**V-groove asymmetry from wafer miscut**

A V-groove etched into exactly oriented (1 0 0) silicon is symmetric: both walls meet the surface at the same angle and the apex lies under the middle of the mask opening. If the wafer surface is tilted about the groove axis, the crystal planes that form the walls keep their angle to each other but not to the surface. One wall becomes steeper, the other shallower, and the apex moves sideways. This page derives the wall angles, the apex depth and the apex offset for any tilt in the stated range.

**1. Premises and conventions**

P1. Silicon is cubic. Miller indices in round brackets name planes, those in square brackets name directions, and the direction [hkl] is normal to the plane (hkl).

P2. The groove axis is the direction g = [0 1 −1]. The wafer surface is the (1 0 0) plane rotated about g by the miscut angle a. The axis g therefore lies in the surface.

P3. The mask is flat and is not etched. Its opening is a long strip with straight edges parallel to g. The width W is measured in the wafer surface, perpendicular to g. End effects are left out, so the problem is two-dimensional.

P4. The sidewalls that form are {111} planes containing g. They face upward and toward the inside of the groove. Between them lies a flat floor parallel to the wafer surface, which descends at a positive rate.

P5. The etch rate R111 of the {111} planes is zero. Section 7 replaces this by a small positive rate and gives the condition for neglecting it.

Angles of inclination are measured between a wall and the wafer surface, through the removed triangle. T denotes the inclination at a = 0. The range treated is 0 ≤ a < π/2 − T. A tilt in the opposite sense gives the mirror image.

**2. The two wall planes**

Take three mutually perpendicular unit vectors fixed to the crystal:

c = [1 0 0]
e = (1/√2) [0 1 1]
g = (1/√2) [0 1 −1]

A plane contains g if its normal is perpendicular to g. Among the {111} planes this holds for (1 1 1) and (1 −1 −1). For (1 1 −1) and (1 −1 1) the scalar product of the normal with g is not zero, so these planes cut across the groove and cannot form its long walls.

The unit normals of the two wall planes are

n₁ = (c + e√2)/√3, for (1 1 1)
n₂ = (c − e√2)/√3, for (1 −1 −1)

The inclination of a wall equals the angle between its normal and the surface normal. At a = 0 the surface normal is c, and both walls give

cos T = 1/√3, sin T = √(2/3)

so T = 54.74°. Let φ denote twice the angle T. Two of its functions are needed later:

sin φ = 2 sin T cos T = 2√2/3
cos φ = 2 cos²T − 1 = −1/3

The upper limit of the miscut range is π/2 − T, which is 35.26°.

**3. Wall angles on the tilted surface**

Let N be the outward normal of the tilted wafer and X the horizontal direction in the cross-section, pointing right. Choose the sense of tilt so that N leans from c toward −e:

N = c cos a − e sin a
X = c sin a + e cos a

Both have unit length, and N·X = cos a sin a − sin a cos a = 0.

With 1/√3 = cos T and √2/√3 = sin T, the components of the wall normals are

n₁·N = cos T cos a − sin T sin a = cos(T + a)
n₁·X = cos T sin a + sin T cos a = sin(T + a)
n₂·N = cos T cos a + sin T sin a = cos(T − a)
n₂·X = cos T sin a − sin T cos a = −sin(T − a)

In the treated range T + a lies below π/2. T − a is positive, because T exceeds π/4 and hence exceeds π/2 − T. Both normals therefore point upward. The normal n₁ also points right, so (1 1 1) is the left wall. The normal n₂ points left, so (1 −1 −1) is the right wall. Their inclinations are

A = T + a (left, steeper for a > 0)
B = T − a (right, shallower for a > 0)

This gives a rule for identifying the walls: the surface normal leans toward the normal of the shallower wall.

The sum A + B = φ does not depend on a. The angle enclosed at the apex is therefore π − φ for every miscut in the range.

**4. Closure of the groove**

Put the origin at the middle of the mask opening, with x to the right and depth z downward. The mask edges are at x = −W/2 and x = +W/2.

When the floor starts to descend, each wall begins at its mask edge. Because R111 = 0, the wall stays there. As the floor goes deeper, it exposes more of the same two planes. At depth z the floor ends at

left end: x = −W/2 + z cot A
right end: x = +W/2 − z cot B

Its width is the difference:

w(z) = W − z (cot A + cot B)

Both cotangents are positive, so the floor narrows steadily and vanishes at a finite depth h:

h = W/(cot A + cot B)

To simplify the denominator, use a common one:

cot A + cot B = (cos A sin B + cos B sin A)/(sin A sin B) = sin(A + B)/(sin A sin B)

Since A + B = φ, the apex depth is

**h = W sin(T + a) sin(T − a)/sin φ**

Once the floor has vanished, the groove surface consists of two planes that do not move. Its shape is then final. The floor rate sets the time of closure but does not enter the shape.

**5. Apex offset**

The apex lies on the left wall, at horizontal distance h cot A from the left mask edge. From the expression for h,

h cot A = W cos A sin B/sin φ

The left edge is W/2 from the middle. The displacement d of the apex from the middle toward the left, steeper wall is therefore

d = W/2 − W cos A sin B/sin φ
d = (W/2) [sin(A + B) − 2 cos A sin B]/sin φ

Expanding sin(A + B) leaves sin A cos B − cos A sin B in the bracket, which is sin(A − B). With A = T + a and B = T − a,

**d = (W/2) sin 2a/sin φ**

For a > 0 this is positive, so the apex moves toward the mask edge of the steeper wall. That wall drops to the common depth h over a shorter horizontal distance.

The lengths of the two walls in the cross-section follow from h/sin A and h/sin B:

steeper wall: W sin(T − a)/sin φ
shallower wall: W sin(T + a)/sin φ

The steeper wall is the shorter one.

**6. Forms without T**

The product of sines in h can be written as a difference of cosines:

sin(T + a) sin(T − a) = (cos 2a − cos φ)/2 = (cos 2a + 1/3)/2

Dividing by sin φ = 2√2/3 gives

h = W (1 + 3 cos 2a)/(4√2)
d = W (3 sin 2a)/(4√2)

At a = 0 these become h₀ = W/√2 and d = 0, the symmetric groove.

*Which quantity responds more strongly?* Define K = W (3/√2)/2. With 1 − cos 2a = 2 sin²a and sin 2a = 2 sin a cos a,

h₀ − h = K sin²a
d = K sin a cos a

To leading order in a (in radians), the offset is K a and the loss of depth is K a². For a > 0 their ratio is

(h₀ − h)/d = tan a

*Where can the apex lie?* From the same forms,

d² + [h − W/(4√2)]² = (K/2)²

As the miscut changes at fixed W, the apex moves on a circle through the two mask edges. This is the inscribed-angle theorem: the opening is seen from the apex under the fixed angle π − φ.

*How is the miscut read from a cross-section?* Let p₁ be the horizontal distance from the apex to the edge of the steeper wall, and p₂ the distance to the edge of the shallower wall. Then W = p₁ + p₂ and d = (p₂ − p₁)/2, so

sin 2a = (2√2/3) (p₂ − p₁)/(p₂ + p₁)

A common scale factor of the image cancels. In the treated range a is smaller than π/2 − T, which is below π/4, so the equation has a single solution for a.

**7. When R111 may be neglected**

Now let both {111} planes etch at the same small rate R111 and remain flat up to the underside of the mask. After time t each wall has moved into the silicon by the perpendicular distance s = R111 t. Consider a time at which the groove is closed.

The directions perpendicular to the walls and into the silicon, written as (x, z), are

left wall: (−sin A, cos A)
right wall: (sin B, cos B)

If the apex moves by (u, v), its displacement along each of these directions must equal s:

−u sin A + v cos A = s
u sin B + v cos B = s

Eliminating v, and then u, gives

u = s (cos A − cos B)/sin(A + B)
v = s (sin A + sin B)/sin(A + B)

The sum formulas give cos A − cos B = −2 sin T sin a and sin A + sin B = 2 sin T cos a. With sin(A + B) = 2 sin T cos T,

u = −s sin a/cos T
v = s cos a/cos T

The apex moves along the crystal direction −c, because (−sin a, cos a) is that direction in wafer coordinates. The depth h increases, and for a > 0 so does d, still measured from the middle of the mask opening.

The relative changes follow by dividing by h and d. With (1 + 3 cos 2a)/2 = 3 cos²a − 1,

v/h = 2√6 (s/W) cos a/(3 cos²a − 1)
|u|/d = 2√6 (s/W) cos a/(3 cos²a), for a > 0

In the treated range cos a exceeds sin T, so 3 cos²a − 1 is positive. It is smaller than 3 cos²a, hence the depth has the larger relative change. If a fraction f is tolerated in the depth, the condition

s ≤ f h cos T/cos a

keeps the relative change of the depth, and for a > 0 also that of the offset, within f.

**8. Numerical illustration: miscut silicon for III-V epitaxy**

A silicon wafer for III-V epitaxy has a miscut of 4° about the groove axis. The mask opening is 500 nm wide, and the groove is etched to closure.

Step 1, wall angles. The steeper wall is inclined by T + a = 58.74°, the shallower one by T − a = 50.74°.

Step 2, apex depth. The formula of section 4 gives h = 351.0 nm. Without miscut it would be h₀ = 353.6 nm, so the miscut costs 2.58 nm of depth.

Step 3, apex offset. The formula of section 5 gives d = 36.9 nm toward the steeper wall. The apex is 213.1 nm from the mask edge of the steeper wall and 286.9 nm from the other edge, measured horizontally.

Step 4, wall lengths. The steeper wall is 410.6 nm long and the shallower one 453.3 nm.

Step 5, permitted {111} etching. For a tolerated fraction f = 0.01, section 7 requires s ≤ 2.03 nm over the whole etch.

The offset is 14.3 times the loss of depth. For this groove, the miscut therefore appears mainly as a sideways shift of the apex.

The offset d rises linearly from zero at small miscut, whereas the loss of depth h₀ − h starts with zero slope. Both are plotted against the miscut angle a for a fixed mask opening of 500 nm, with the vertical line marking the 4° wafer. The offset remains the larger of the two over the plotted range, but the loss of depth catches up in proportion as a grows.

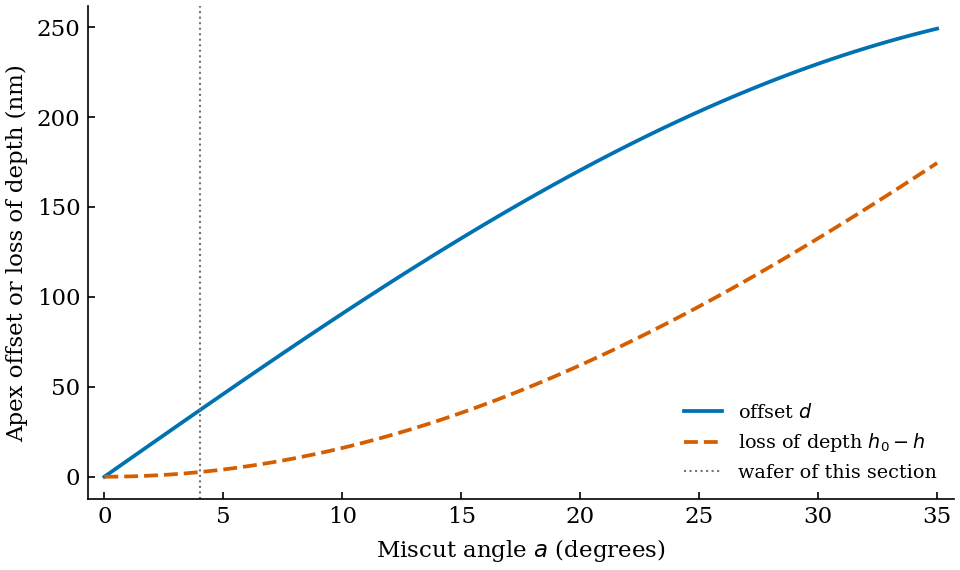

